# The slow tail of a SPAD on a thick silicon substrate

Dear colleague,

One contribution to the slow tail of a timing histogram can be calculated from a simple model: a photon is absorbed below the junction, and its carrier wanders back up by diffusion. With absorption coefficient $a$ and diffusion coefficient $D$, the arrival density per carrier is

$$f(t)=a\sqrt{\frac{D}{\pi t}}-a^2D\,e^{a^2Dt}\,\mathrm{erfc}\!\left(a\sqrt{Dt}\right).$$

It starts as $t^{-1/2}$ and ends as $t^{-3/2}$, and the change takes place around $t=1/(a^2D)$. Below I derive this, show what sets the slope at each moment, and put in numbers for 850 nm light.

## Premises and conventions

1. The substrate is neutral, p-type and free of electric field. The minority carriers are electrons with a constant $D$.
2. The lower edge of the depletion region is a plane that extends sideways beyond every place the carriers reach. Depth below this edge is $x$, and the substrate fills $x>0$ without end.
3. A carrier that touches the edge is swept away at once and does not return.
4. There is no recombination.
5. The light enters from the junction side, travels along $x$, and is absorbed at $t=0$ in a pulse of vanishing length. Each absorbed photon makes one electron-hole pair.

Sideways motion does not alter the depth of a diffusing particle, so the depth obeys a one-dimensional equation. Let $n(x,t)$ be the probability density of finding the electron at depth $x$, still uncollected. Then

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2},\qquad n(0,t)=0 .$$

By $f(t)\,dt$ I mean the probability that the electron reaches the edge between $t$ and $t+dt$. The complementary error function is $\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-u^2}du$.

## Where the electron starts

Let $z$ be the depth below the silicon surface and $w$ the depth of the depletion edge. Exponential absorption gives the density $a\,e^{-az}$ for the absorption depth. The probability of absorption below the edge is $e^{-aw}$. Given that this happens, the depth $x=z-w$ has the density

$$n(x,0)=\frac{a\,e^{-a(w+x)}}{e^{-aw}}=a\,e^{-ax}.$$

The edge depth $w$ has dropped out. It sets how many carriers feed the tail, but not the shape of the tail. The density $f$ is therefore counted per carrier made in the substrate. To count per absorbed photon, multiply it by $e^{-aw}$.

## Arrival from one fixed depth

Take an electron that starts at $x_0$. The free diffusion solution minus its mirror image about the edge is

$$G(x,t)=\frac{1}{\sqrt{4\pi Dt}}\left[e^{-(x-x_0)^2/4Dt}-e^{-(x+x_0)^2/4Dt}\right].$$

Each term solves the diffusion equation. The two cancel at $x=0$. At $t\to0$ the first term becomes a unit peak at $x_0$, while the peak of the second lies at $-x_0$, outside the substrate. So $G$ satisfies every condition.

The probability of being still uncollected falls at the rate

$$-\frac{d}{dt}\int_0^\infty G\,dx=-D\int_0^\infty\frac{\partial^2G}{\partial x^2}dx=D\left.\frac{\partial G}{\partial x}\right|_{x=0},$$

because the gradient vanishes at infinity. This rate is the arrival density. At $x=0$ both terms contribute $x_0/(2Dt)$ times the same exponential, and therefore

$$f(t|x_0)=\frac{x_0}{t\sqrt{4\pi Dt}}\,e^{-x_0^2/4Dt}.$$

## Averaging over the absorption depth

The diffusion equation is linear, so the arrival density for exponential absorption is the average

$$f(t)=\int_0^\infty a\,e^{-ax_0}\,\frac{x_0}{t\sqrt{4\pi Dt}}\,e^{-x_0^2/4Dt}\,dx_0 .$$

Use

$$x_0\,e^{-x_0^2/4Dt}=-2Dt\,\frac{d}{dx_0}e^{-x_0^2/4Dt}$$

and integrate by parts. The boundary term at $x_0=0$ gives 1, the one at infinity gives 0, and the prefactor is $2aD/\sqrt{4\pi Dt}=a\sqrt{D/\pi t}$. Hence

$$f(t)=a\sqrt{\frac{D}{\pi t}}\left[1-a\int_0^\infty e^{-ax_0-x_0^2/4Dt}dx_0\right].$$

For the remaining integral, complete the square:

$$ax_0+\frac{x_0^2}{4Dt}=\left(\frac{x_0}{2\sqrt{Dt}}+a\sqrt{Dt}\right)^2-a^2Dt .$$

With the bracket as the new variable $u$, we have $dx_0=2\sqrt{Dt}\,du$ and the lower limit $a\sqrt{Dt}$. So

$$\int_0^\infty e^{-ax_0-x_0^2/4Dt}dx_0=\sqrt{\pi Dt}\;e^{a^2Dt}\,\mathrm{erfc}\!\left(a\sqrt{Dt}\right).$$

Multiplying by $a^2\sqrt{D/\pi t}$ turns the root factors into $a^2D$, and the formula at the head of this letter follows.

## One curve for all values of $a$ and $D$

Define the time $t_a=1/(a^2D)$ and the pure number $\tau=t/t_a$. Then

$$f(t)=\frac{g(\tau)}{t_a},\qquad g(\tau)=\frac{1}{\sqrt{\pi\tau}}-e^{\tau}\,\mathrm{erfc}\sqrt\tau .$$

A change of $a$ or $D$ rescales the axes of a plot of $f(t)$ and leaves the curve itself unchanged.

The average over depth, written with $y=ax_0$, gives the same function as

$$g(\tau)=\frac{1}{2\sqrt\pi\,\tau^{3/2}}\int_0^\infty y\,e^{-y}\,e^{-y^2/4\tau}\,dy .$$

This form shows that $g$ is positive, and it yields both power laws with bounds on their errors.

**Late times.** The last exponential lies between $1-y^2/4\tau$ and 1. Since $\int_0^\infty y\,e^{-y}dy=1$ and $\int_0^\infty y^3e^{-y}dy=6$,

$$1-\frac{3}{2\tau}<\frac{g(\tau)}{1/(2\sqrt\pi\,\tau^{3/2})}<1 .$$

In the original units the late law is $f\to 1/(2a\sqrt{\pi D}\,t^{3/2})$.

**Early times.** Now bound the factor $e^{-y}$ between $1-y$ and 1. Since $\int_0^\infty y\,e^{-y^2/4\tau}dy=2\tau$ and $\int_0^\infty y^2e^{-y^2/4\tau}dy=2\sqrt\pi\,\tau^{3/2}$,

$$1-\sqrt{\pi\tau}<\frac{g(\tau)}{1/\sqrt{\pi\tau}}<1 .$$

In the original units the early law is $f\to a\sqrt{D/\pi t}$.

Both power laws lie above the true curve. They cross where $1/\sqrt{\tau}=1/(2\tau^{3/2})$, that is at $\tau=1/2$ or $t=1/(2a^2D)$.

The full density $g(\tau)$ is compared here with its early and late power laws, on logarithmic axes and in scaled units, so that the curves hold for every $a$ and $D$. It approaches the early law towards the left and the late law towards the right, and around their crossing it bends smoothly from one slope to the other, well below both.

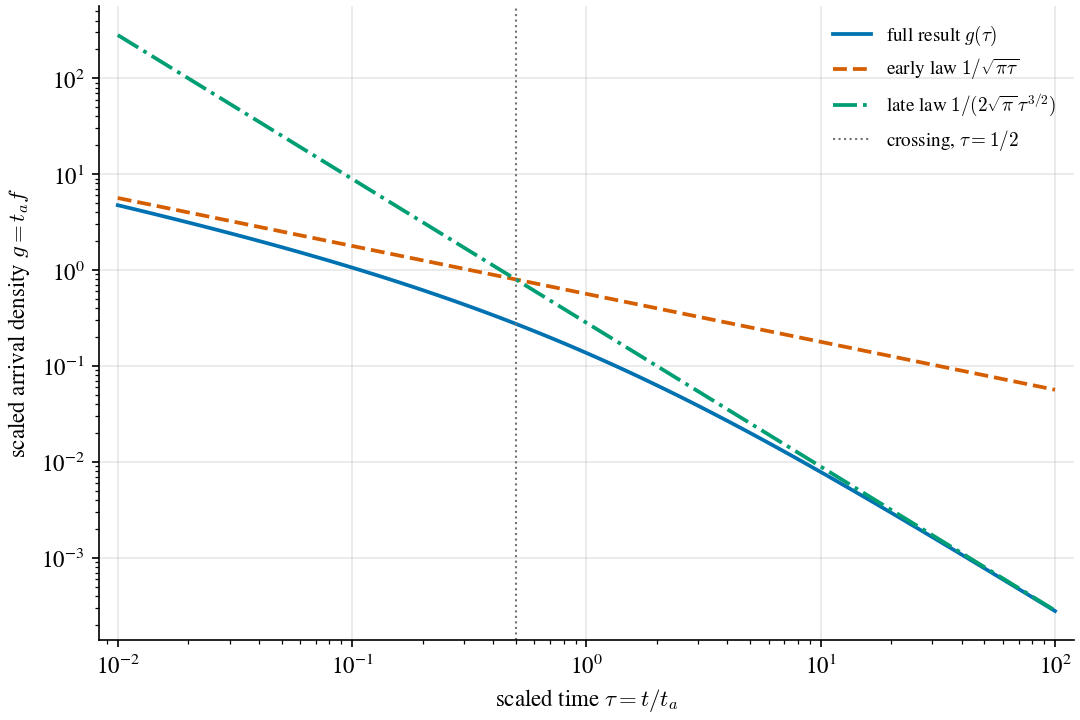

## What sets the slope

On log-log paper you read off the local exponent $p=d\ln f/d\ln t$. It has a direct meaning. Among the electrons that arrive at time $t$, the scaled starting depth $y$ is distributed in proportion to $y\,e^{-y-y^2/4\tau}$, the integrand above. Let $\langle\cdot\rangle$ be the average with this weight. Differentiating the integral form of $g$ gives

$$p=-\frac32+\frac{\langle y^2\rangle}{4\tau}.$$

The function $y^2e^{-y-y^2/4\tau}$ vanishes at both ends of the range, so the integral of its derivative is zero:

$$\int_0^\infty\left(2y-y^2-\frac{y^3}{2\tau}\right)e^{-y-y^2/4\tau}dy=0 .$$

Divided by the normalisation of the weight, this says $2-\langle y\rangle-\langle y^2\rangle/2\tau=0$. Eliminating $\langle y^2\rangle$,

$$p=-\frac12-\frac{a\langle x_0\rangle}{2}.$$

The local exponent of $f$ thus measures how deep, on average, the electrons arriving at that moment were born. At early times they come from just below the edge, $a\langle x_0\rangle\to0$, and the exponent is $-1/2$. At late times the weight tends to $y\,e^{-y}$, whose mean is 2, and the exponent is $-3/2$.

The passage between these limits is steady. Differentiating the average gives

$$\frac{d\langle y\rangle}{d\tau}=\frac{\langle y^3\rangle-\langle y\rangle\langle y^2\rangle}{4\tau^2}>0,$$

since $y$ and $y^2$ increase together and so have a positive covariance. The exponent therefore passes $-1$ once, when the mean starting depth equals the absorption length $1/a$.

To find that moment we need $\langle y\rangle$ in closed form. Direct differentiation of $g$ gives $g'=g-1/(2\sqrt\pi\,\tau^{3/2})$. With $p=\tau g'/g$ and $\langle y\rangle=-1-2p$,

$$a\langle x_0\rangle=\frac{1}{\sqrt{\pi\tau}\,g(\tau)}-2\tau-1 .$$

Setting this to 1 and solving numerically gives $\tau=$ 0.675. This point and the crossing of the two power laws both mark the change of regime on the scale $t_a$.

## How much is still to come

The probability that the electron has not yet arrived is

$$S(t)=e^{\tau}\,\mathrm{erfc}\sqrt\tau .$$

To verify this, note that $S=1$ at $\tau=0$, and

$$\frac{dS}{d\tau}=e^\tau\,\mathrm{erfc}\sqrt\tau-\frac{1}{\sqrt{\pi\tau}}=-g(\tau).$$

Because $g$ is positive, $S<1/\sqrt{\pi\tau}$, which tends to zero. Every electron arrives in the end, with probability one.

The mean arrival time is nevertheless infinite. For $\tau>3$ the late-time bound gives $g>1/(4\sqrt\pi\,\tau^{3/2})$, so $\tau g$ exceeds a constant times $\tau^{-1/2}$, whose integral diverges. In this model a mean delay cannot describe the tail. The median can: $S=1/2$ at $\tau=$ 0.591.

## A second route, and what recombination would do

The Laplace transform provides an independent check. Let $\hat n(x)=\int_0^\infty e^{-st}n(x,t)\,dt$ and $k=\sqrt{s/D}$. The diffusion equation becomes

$$s\hat n-a\,e^{-ax}=D\hat n'' .$$

For $k\ne a$, the solution that vanishes at the edge and at infinity is

$$\hat n(x)=\frac{a}{D(k^2-a^2)}\left(e^{-ax}-e^{-kx}\right).$$

The transform of the arrival density is then

$$\hat f(s)=D\hat n'(0)=\frac{a(k-a)}{k^2-a^2}=\frac{a}{a+\sqrt{s/D}},$$

and continuity in $s$ covers $k=a$. At $s=0$ it equals 1, in agreement with the certain arrival found above.

The same expression tells you what happens if premise 4 is dropped. Suppose each electron recombines at a constant rate $1/t_r$, independent of its path. The arrival density at time $t$ is then multiplied by the survival factor $e^{-t/t_r}$. The total collected fraction is $\hat f(1/t_r)$, which with the diffusion length $L=\sqrt{Dt_r}$ reads $aL/(1+aL)$.

## Numbers for 850 nm

At a wavelength of 850 nm the photon energy is 1.46 eV. The band gap of silicon at 300 K is 1.12 eV (compiled value, Wing 2021). The photon energy exceeds the gap and is less than twice the gap, so it pays for one pair but not for two, in line with premise 5.

For the substrate I take a model with an assumed absorption coefficient $a=$ 500 cm⁻¹ and an assumed electron diffusion coefficient $D=$ 30 cm²/s. The results below belong to this model. Its absorption length is $1/a=$ 20 µm, and its time scale is

$$t_a=\frac{1}{a^2D},\quad\text{which is}$$

133 ns. The formulas above then give:

| $t$ (ns) | $t/t_a$ | $f$ (ns⁻¹) | exponent $p$ | mean starting depth (µm) | still to come, $S$ |
|---|---|---|---|---|---|
| 1 | 0.00750 | 0.0420 | −0.574 | 2.94 | 0.909 |
| 10 | 0.0750 | 0.00980 | −0.713 | 8.52 | 0.753 |
| 100 | 0.750 | 0.00138 | −1.02 | 20.7 | 0.467 |
| 1000 | 7.50 | 8.72 × 10⁻⁵ | −1.36 | 34.3 | 0.194 |
| 10000 | 75 | 3.19 × 10⁻⁶ | −1.48 | 39.2 | 0.0647 |

The two power laws cross at 66.7 ns, the exponent passes $-1$ at 89.9 ns, and half of the substrate electrons have arrived by 78.9 ns.

To turn this into a share of all absorbed photons, let the depletion edge lie at an assumed depth $w=$ 4 µm. The fraction absorbed below it is $e^{-aw}=$ 0.819. Of all absorbed photons, a fraction $e^{-aw}S=$ 0.159 then has an electron still under way in the substrate 1000 ns after the pulse.

For your histogram, suppose that each pulse brings at most one absorbed photon, that the detector is ready whenever an electron arrives, that every arriving electron triggers an avalanche with the same probability and the same fixed delay, and that each count is timed from the pulse that created its electron. The substrate part of the histogram is then proportional to $f$, shifted by that delay. With time counted from the shifted origin, the local slope $p$ of this part gives the mean birth depth of the electrons arriving at that moment as $\langle x_0\rangle=-(1+2p)/a$.